Wineland parameter, Fisher information and entanglement depth

Conventions

N qubits carry Pauli matrices σ_x, σ_y, σ_z. The collective spin is J_a = ½ Σ σ_a, summed over the qubits. It is dimensionless, with [J_x, J_y] = iJ_z and cyclic permutations. For a state ρ, ⟨O⟩ = tr(ρO) and Var O = ⟨O²⟩ − ⟨O⟩².

A Hermitian generator G imprints a phase φ by ρ → exp(−iφG) ρ exp(iφG). A prime means d/dφ at φ = 0, so ρ′ = −i[G, ρ]. The generator is a component e·J along a unit vector e unless stated otherwise. N is fixed in Problems 1 to 7 and may fluctuate from Problem 8 on.

Problem 1. Ramsey sensitivity

The first pulse of a Ramsey sequence leaves the qubits with ⟨J_x⟩ ≠ 0 and ⟨J_y⟩ = ⟨J_z⟩ = 0. They precess through φ with G = J_z. The second pulse, a π/2 rotation about x, turns J_y into the population difference, which is read. Find the phase uncertainty at φ = 0. Evaluate it for all qubits pointing along +x.

Solution. Put J_a(φ) = exp(iφJ_z) J_a exp(−iφJ_z). The commutators give dJ_y(φ)/dφ = J_x(φ) and dJ_x(φ)/dφ = −J_y(φ). Hence

J_y(φ) = J_y cos φ + J_x sin φ.   (1)

Take the reading of J_y divided by ⟨J_x⟩ as the estimate of φ. Its mean is sin φ, so it is unbiased to first order in φ. Its variance at φ = 0 is Var J_y/⟨J_x⟩².

The axes can be turned about x. Any component J_⊥ along a unit vector e_⊥ perpendicular to x may therefore replace J_y, if G is taken along e_x × e_⊥. The uncertainty of one run is

Δφ = ξ/√N,   ξ² = N Var J_⊥/⟨J_x⟩².   (2)

This defines the Wineland parameter ξ. Averaging ν independent runs divides Δφ by √ν. Through Problem 8 the axes are chosen so that J_⊥ = J_y and G = J_z.

With all qubits along +x, ⟨J_x⟩ = N/2. Each qubit adds 1/4 to Var J_y, so Var J_y = N/4. Then ξ = 1 and Δφ = 1/√N, the shot-noise value.

Problem 2. Quantum Fisher information as a maximum

Define a Hermitian operator Λ, the symmetric logarithmic derivative, and the quantum Fisher information F_Q by

ρ′ = ½(ρΛ + Λρ),   F_Q = tr(ρΛ²).   (3)

Express F_Q in the eigenbasis of ρ. Show that it is the maximum of Q(X) = 2 tr(ρ′X) − tr(ρX²) over Hermitian X.

Solution. Let ρ have eigenvalues p_m. In its eigenbasis ρ′_ml = i(p_m − p_l)G_ml, and (3) reads ρ′_ml = ½(p_m + p_l)Λ_ml. Thus

Λ_ml = 2i(p_m − p_l)G_ml/(p_m + p_l).

Where p_m + p_l = 0, the element ρ′_ml vanishes too, and we set Λ_ml = 0. Now tr(ρΛ²) = Σ p_m|Λ_ml|². Symmetrizing in m and l gives

F_Q = 2 Σ (p_m − p_l)²|G_ml|²/(p_m + p_l),   (4)

summed over ordered pairs with p_m + p_l > 0.

By (3), 2 tr(ρ′X) = tr[ρ(ΛX + XΛ)]. Complete the square:

Q(X) = F_Q − tr[ρ(X − Λ)²].

The subtracted term is the mean of the square of a Hermitian operator. It is non-negative and vanishes at X = Λ. Therefore

F_Q = max over X of [2 tr(ρ′X) − tr(ρX²)].   (5)

Problem 3. Three properties of F_Q

(a) A measurement with orthogonal projectors Π_m has probabilities P_m = tr(ρΠ_m) and Fisher information I = Σ (P_m′)²/P_m, summed over P_m > 0. Show that F_Q is the largest such I. (b) Show that F_Q is convex in ρ. (c) Find F_Q for a pure state.

Solution. (a) Insert X = Σ (P_m′/P_m)Π_m into Q. Both tr(ρ′X) and tr(ρX²) equal I, so Q = I, and (5) gives I ≤ F_Q. Now choose the eigenprojectors of Λ, with eigenvalues λ_m. Then (3) gives P_m′ = λ_m P_m, so I = Σ λ_m² P_m = F_Q.

(b) Let ρ = Σ w_j ρ_j with weights w_j > 0 that sum to 1. At fixed G and X, Q is linear in the state. Take for X the maximizer belonging to ρ. The Q of each ρ_j is at most its own maximum, so

F_Q[ρ] ≤ Σ w_j F_Q[ρ_j].   (6)

(c) Here p_1 = 1 and the other eigenvalues vanish. The nonzero terms of (4) are the pairs (1, l) and (l, 1) with l ≠ 1. They give 4 Σ |G_1l|² = 4(⟨G²⟩ − ⟨G⟩²), that is

F_Q = 4 Var G   (pure state).   (7)

Problem 4. Squeezing bounds the Fisher information from below

Prove N/ξ² ≤ F_Q. Compare the two sides for the two-qubit state cos β |++⟩ + sin β |−−⟩ with 0 ≤ β < π/4. Here |±⟩ = (|↑⟩ ± |↓⟩)/√2 are the eigenstates of σ_x.

Solution. By (1), tr(ρ′J_y) = ⟨J_x⟩ for any state. Put X = tJ_y with real t into (5):

2t⟨J_x⟩ − t²⟨J_y²⟩ ≤ F_Q.   (8)

For ⟨J_y⟩ = 0 the left side peaks at t = ⟨J_x⟩/Var J_y, with the value ⟨J_x⟩²/Var J_y. By (2) this is

N/ξ² ≤ F_Q,   or   Δφ ≥ 1/√F_Q.   (9)

The generator in F_Q is perpendicular both to the mean spin and to the component that is read.

For the example, σ_z⊗σ_z exchanges |++⟩ and |−−⟩, and σ_y⊗σ_y exchanges them with a minus sign. The means of J_y and J_z vanish, and

⟨J_x⟩ = cos 2β,   Var J_y = ½(1 − sin 2β),   Var J_z = ½(1 + sin 2β).

So ξ² = (1 − sin 2β)/cos² 2β = 1/(1 + sin 2β). By (7), F_Q = 2(1 + sin 2β) = 2/ξ². This state turns (9) into an equality.

Problem 5. Separable states

A state is separable if it is a mixture of pure products of one-qubit states, and entangled otherwise. Bound F_Q for separable states and deduce a criterion in terms of ξ.

Solution. In a pure product state the covariances between different qubits vanish, so variances add. Each qubit contributes 1 − ⟨e·σ⟩² ≤ 1 to 4 Var G. Equation (7) gives F_Q ≤ N, and (6) carries this over to mixtures:

F_Q ≤ N   (separable states).   (10)

With (9), every separable state has N/ξ² ≤ N, that is ξ ≥ 1. Hence ξ < 1 proves entanglement. The product state of Problem 1 reaches the bound. The state of Problem 4 is entangled for 0 < β < π/4.

Problem 6. k-producible states

A pure state is k-producible if it is a product of states of blocks with at most k qubits each, where 1 ≤ k ≤ N. A mixed state is k-producible if it is a mixture of such pure states; the partition may differ from term to term. The entanglement depth d is the smallest k for which the state is k-producible. Find the largest F_Q of a k-producible state.

Solution. Start with a pure product of blocks of sizes N_j. Write G = Σ G_j, where G_j acts on block j. The eigenvalues of G_j lie between −N_j/2 and N_j/2, so 4 Var G_j ≤ 4⟨G_j²⟩ ≤ N_j². Variances of different blocks add, and (7) gives

F_Q ≤ Σ N_j²,   with Σ N_j = N and N_j ≤ k.

Maximize the right side over partitions. Suppose two blocks have sizes p and q with 0 < q ≤ p < k. Moving one qubit from the second to the first is allowed and changes the sum by

(p + 1)² + (q − 1)² − p² − q² = 2(p − q + 1) > 0.

A maximizing partition therefore has at most one block with fewer than k qubits. It consists of s = floor(N/k) full blocks and a remainder of r = N − sk qubits. The resulting bound does not depend on the partition, so by (6) it holds for mixtures:

F_Q ≤ f(N, k) = sk² + (N − sk)²,   s = floor(N/k).   (11)

The bound is attained. Give each block of the maximizing partition the state (|↑…↑⟩ + |↓…↓⟩)/√2, with the arrows along e. Then G_j takes the values ±N_j/2 with equal probability, and 4 Var G_j = N_j².

The end cases are f(N, 1) = N, which is (10), and f(N, N) = N². With (9), the latter gives Δφ ≥ 1/N for any state of N qubits. Finally, kN − f(N, k) = r(k − r) ≥ 0, so

f(N, k) ≤ kN,   (12)

with equality when k divides N.

Problem 7. Depth from a squeezing measurement

Combine the bounds into a criterion for d. Apply it to N = 10 qubits with the made-up readings ⟨J_x⟩ = 3.5 and Var J_y = 0.32. Does a large depth imply squeezing?

Solution. For a k-producible state, (9), (11) and (12) form the chain

N/ξ² ≤ F_Q ≤ sk² + (N − sk)² ≤ kN.

If N/ξ² exceeds f(N, k), the state is not k-producible. It is then not producible with any smaller block size either. A state of depth d is d-producible, so the chain also holds with k = d. The two conclusions are

N/ξ² > f(N, k) implies d ≥ k + 1;   d ≥ 1/ξ².   (13)

The readings give ξ² = 0.261 and N/ξ² = 38.3. The bounds for k = 3, 4, 5 are 28, 36 and 50. The bound for k = 4 is violated and that for k = 5 is not, so d ≥ 5 is proved. The second form in (13) gives d ≥ 3.83, that is d ≥ 4. The term r(k − r) dropped in (12) thus decides one unit of depth here.

Depth does not imply squeezing. For N ≥ 2 the state (|↑…↑⟩ + |↓…↓⟩)/√2 has F_Q = N², which exceeds kN for every k < N, so its depth is N. Its mean spin vanishes, and the signal (1) has zero mean at every φ.

Problem 8. Light: Stokes variables and a fluctuating photon number

A pulse occupies M orthogonal temporal modes. Each has two orthogonal linear polarizations, with annihilation operators a and b and [a, a†] = [b, b†] = 1. The Stokes operators, summed over the temporal modes, are

S₀ = a†a + b†b,   S₁ = a†a − b†b,
S₂ = a†b + b†a,   S₃ = −i(a†b − b†a).   (14)

Let the mean Stokes vector point along S₂, and let the second moments be finite. Identify the qubits and extend (2) and (13).

Solution. The operators J_z = S₁/2, J_x = S₂/2 and J_y = S₃/2 obey the spin commutators, and J_x + iJ_y = a†b.

In one temporal mode, map the Fock state |n_a, n_b⟩ to the symmetric state of n_a + n_b qubits of which n_a point up. The operator a†b and the collective raising operator both take it to |n_a + 1, n_b − 1⟩ with the factor √((n_a + 1)n_b). The qubits are thus the polarizations of the photons, and entanglement below refers to these qubits.

A sector q is specified by the photon number in each temporal mode. It has a fixed total N_q, so Problems 1 to 7 apply to it. The Stokes operators do not connect different sectors. Their moments are therefore averages over the normalized sector states ρ_q, with the sector probabilities as weights.

A retarder of retardance φ, with its eigenpolarizations on the axis of G, performs exp(−iφG). The variance found in Problem 1 followed from the commutators and holds unchanged. With S_⊥ = 2J_⊥, and the mean photon number in place of N,

Δφ = ξ/√⟨S₀⟩,   ξ² = ⟨S₀⟩ Var S_⊥/⟨S₂⟩².   (15)

Suppose every sector state has depth at most k. Equations (8), (11) and (12) give, for every t,

2t⟨J_x⟩_q − t²⟨J_y²⟩_q ≤ kN_q.

This needs no condition on ⟨J_y⟩_q. Both sides are linear in the state, so average over q at fixed t and then maximize over t. The result is ⟨J_x⟩²/Var J_y ≤ k⟨S₀⟩, which is ξ² ≥ 1/k. Consequently

ξ² < 1/k implies d ≥ k + 1 in at least one sector of nonzero probability.   (16)

The certified depth d_c is the smallest integer not below 1/ξ². It follows from three Stokes moments, whatever the value of M.

Problem 9. A single temporal mode

For M = 1 each sector state is supported on the symmetric subspace of its N qubits. Show that its depth is either 1 or N.

Solution. Write the state as a mixture of pure states with positive weights. The total weight outside the symmetric subspace is zero, so each of these pure states is symmetric.

If the depth is below N, there is such a mixture in which each pure state factorizes across some cut. Take one of them, with qubit i on one side and qubit j on the other. Their joint state is ρ_i⊗ρ_j, and the mean of the operator that swaps them is tr(ρ_iρ_j). Symmetry makes this mean equal to 1. The Cauchy–Schwarz inequality gives

1 = tr(ρ_iρ_j) ≤ √(tr ρ_i² · tr ρ_j²) ≤ 1,

so both ρ_i and ρ_j are pure. Every qubit has a partner across the cut. The pure state is therefore a full product, and the mixture is separable.

For M = 1, then, (16) yields a sector with more than k photons whose depth equals its photon number.

Problem 10. Kerr squeezing in a fibre

Model a silica fibre as a lossless, dispersion-free Kerr medium with M = 1. The modes a and b belong to its two axes. Each undergoes self-phase modulation, there is no cross-phase modulation, and the linear phase difference is compensated. The fibre then acts as

U = exp[(iκ/2)(a†²a² + b†²b²)],   0 < κ < π.   (17)

The input is a coherent state with the real amplitude √(n/2) in each mode, so ⟨S₀⟩ = n. Find ξ² at the output for the best direction S_⊥. Compare n/ξ² with F_Q for large n at fixed u = nκ.

Solution. Write n_a = a†a and n_b = b†b. Since a†²a² + b†²b² = ½(S₀² + S₁²) − S₀, the fibre acts in each sector as exp(iκJ_z²), up to a phase. It conserves n_a and n_b, which are independent Poisson variables of mean n/2. Hence ⟨S₁⟩ = 0, Var S₁ = n and ⟨n_a n_b⟩ = n²/4.

Acting on Fock states shows that U†aU = exp(iκn_a) a, and likewise for b. It follows that

U† a†b U = a† exp(−iκS₁) b,
U† a†²b² U = a†² exp(−2iκS₁) b²,
U† (S₁a†b + a†bS₁) U = 2a† S₁ exp(−iκS₁) b.

In the input state each outer a† and b becomes √(n/2). The Poisson statistics give

C = ⟨exp(−iκS₁)⟩ = exp[−2n sin²(κ/2)],
⟨S₁ exp(−iκS₁)⟩ = i dC/dκ = −inC sin κ.

The three output means are therefore nC/2, (n²/4) exp(−2n sin²κ) and −in²C sin κ.

The first gives ⟨S₂⟩ = nC and ⟨S₃⟩ = 0. The second enters through S₃² = S₀ + 2n_a n_b − a†²b² − b†²a². The imaginary part of the third is the covariance of S₁ and S₃. Thus

Var S₃ = n(1 + A),   ½⟨S₁S₃ + S₃S₁⟩ = −nB,
A = (n/2)[1 − exp(−2n sin²κ)],   B = nC sin κ.   (18)

For S_⊥ = S₁ cos θ + S₃ sin θ,

Var S_⊥/n = 1 + A/2 − (A/2) cos 2θ − B sin 2θ.

The minimum v₋ lies at tan 2θ = 2B/A with 0 < θ < π/4. The maximum v₊ lies at right angles to it in the S₁–S₃ plane:

v± = 1 + A/2 ± √(A²/4 + B²).   (19)

Equation (15) now gives ξ² = v₋/C².

The matching generator is G = ½(S₁ sin θ − S₃ cos θ), the component of largest variance in the S₁–S₃ plane. The output is pure, so (7) gives F_Q = nv₊. As n → ∞ at fixed u, we have C → 1, A → u² and B → u. Then

v± → [√(1 + u²/4) ± u/2]².   (20)

The product v₊v₋ tends to 1, so the ratio of n/ξ² to F_Q tends to 1. In this limit, reading S_⊥ attains the quantum Fisher information.

Problem 11. Phase noise and loss

Add two steps behind the Kerr evolution. First, the phase between the axes receives a random shift δ, independent of the light, Gaussian with mean zero and variance ε². Second, both modes pass a beam splitter of transmission η, with 0 < η ≤ 1 and vacuum at the open port. Find ξ² and the transmission needed to certify a depth above k.

Solution. The shift multiplies a†b by exp(iδ) and leaves n_a and n_b unchanged. The Gaussian averages of exp(iδ) and exp(2iδ) are exp(−ε²/2) and exp(−2ε²). The first and third means of Problem 10 acquire the former factor, and the second acquires the latter. So (19) holds with

C = exp[−2n sin²(κ/2) − ε²/2],
A = (n/2)[1 − exp(−2n sin²κ − 2ε²)],
B = nC sin κ.   (21)

The beam splitter replaces a by √η a plus a vacuum term, and likewise b. Vacuum terms drop out of normally ordered means. The detected means are therefore ⟨S₀⟩ = ηn and ⟨S₂⟩ = ηnC.

S_⊥ is the difference of the photon numbers of two orthogonal polarizations, so its square is its normally ordered square plus S₀. The normally ordered part has the mean n(v₋ − 1) before the loss and is multiplied by η². Hence

Var S_⊥ = η²n(v₋ − 1) + ηn = ηn(ηv₋ + 1 − η).

The best angle θ does not depend on η. Inserting into (15),

ξ² = (ηv₋ + 1 − η)/C²,   Δφ = ξ/√(ηn).   (22)

Since B > 0, (19) gives v₋ < 1. The condition ξ² < 1/k then becomes

η > (1 − C²/k)/(1 − v₋).   (23)

Also v₋ ≥ 0 and C ≤ 1. For η < 1 this gives 1/ξ² ≤ 1/(1 − η), whatever the Kerr strength.

Problem 12. Polarization-squeezed light from the model fibre

Pulses of wavelength λ = 1500 nm and duration τ = 200 fs contain on average n = 2 × 10⁸ photons. Treat each pulse as one rectangular temporal mode. The fibre has length ℓ = 10 m. Assume a nonlinear coefficient γ = 0.005 W⁻¹ m⁻¹, defined as the phase shift per unit power and length. Assume also a phase noise ε = 0.0001 rad and a transmission η = 0.9. The results belong to this model and its assumed parameters.

Find ξ², the certified depth and the phase uncertainty (a) without noise or loss, (b) with loss alone, (c) with both. For case (c), find the transmission that certifies a depth above 10.

Solution. A mode with n_a photons carries the power n_a hc/(λτ), where h is the Planck constant and c the speed of light. Its nonlinear phase is γℓ times this power. Equating that phase to the κn_a of Problem 10 gives

κ = γℓhc/(λτ) = 3.31 × 10⁻⁸,   u = nκ = 6.62.

Equations (19), (21) and (22) give the following.

(a) ε = 0, η = 1: A = 43.8, B = 6.62 and v₋ = 0.0218. Then ξ² = 0.0218 and 1/ξ² = 45.8, so d_c = 46. The phase uncertainty is 1.04 × 10⁻⁵ rad. The Fisher information per photon is F_Q/n = v₊ = 45.8, equal to 1/ξ² to the figures shown, in agreement with (20).

(b) ε = 0, η = 0.9: v₋ is unchanged. Now ξ² = 0.120 and 1/ξ² = 8.36, so d_c = 9. The phase uncertainty is 2.58 × 10⁻⁵ rad.

(c) ε = 0.0001 rad, η = 0.9: A = 45.8, B = 6.62 and 1 − C = 1.1 × 10⁻⁷. The smallest variance before the loss is v₋ = 0.0628, at θ = 8.06° from the S₁ axis. Then ξ² = 0.157, or 10 log₁₀ ξ² = −8.05 dB, and 1/ξ² = 6.39, so d_c = 7.

In case (c) the numerator of ξ² in (22) consists of ηv₋ = 0.0565 from the transmitted light and the larger term 1 − η = 0.10 from the vacuum. At this transmission no Kerr strength raises 1/ξ² above 10. By (23), certifying a depth above 10 needs η > 0.960.

With noise and loss, one pulse of the model measures a retardance with Δφ = 2.95 × 10⁻⁵ rad. The shot-noise value for the same detected photon number is 1/√(ηn) = 7.45 × 10⁻⁵ rad. By (9), with ⟨S₀⟩ in place of N, the detected light has F_Q ≥ ηn/ξ² = 1.15 × 10⁹, which is 6.39 times the mean detected photon number ηn. By (16), its Stokes moments prove an entanglement depth of at least 7 in at least one photon-number sector. Because the model has M = 1, Problem 9 shows that the entanglement in that sector extends over all its photons.

The plot below shows 1/ξ² against the transmission η at fixed n = 2 × 10⁸ and u = 6.62, without phase noise and with ε = 0.0001 rad, together with the limit 1/(1 − η). At the lower transmissions both curves lie close to this limit, while near full transmission the variance v₋ before the loss holds them well below it. The curve with phase noise crosses the threshold for a depth above k = 10 at η = 0.960, as (23) requires.

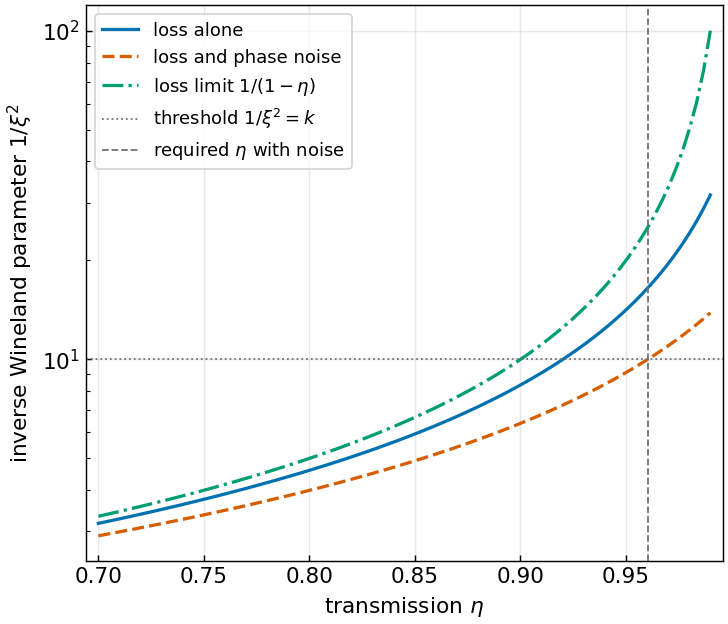

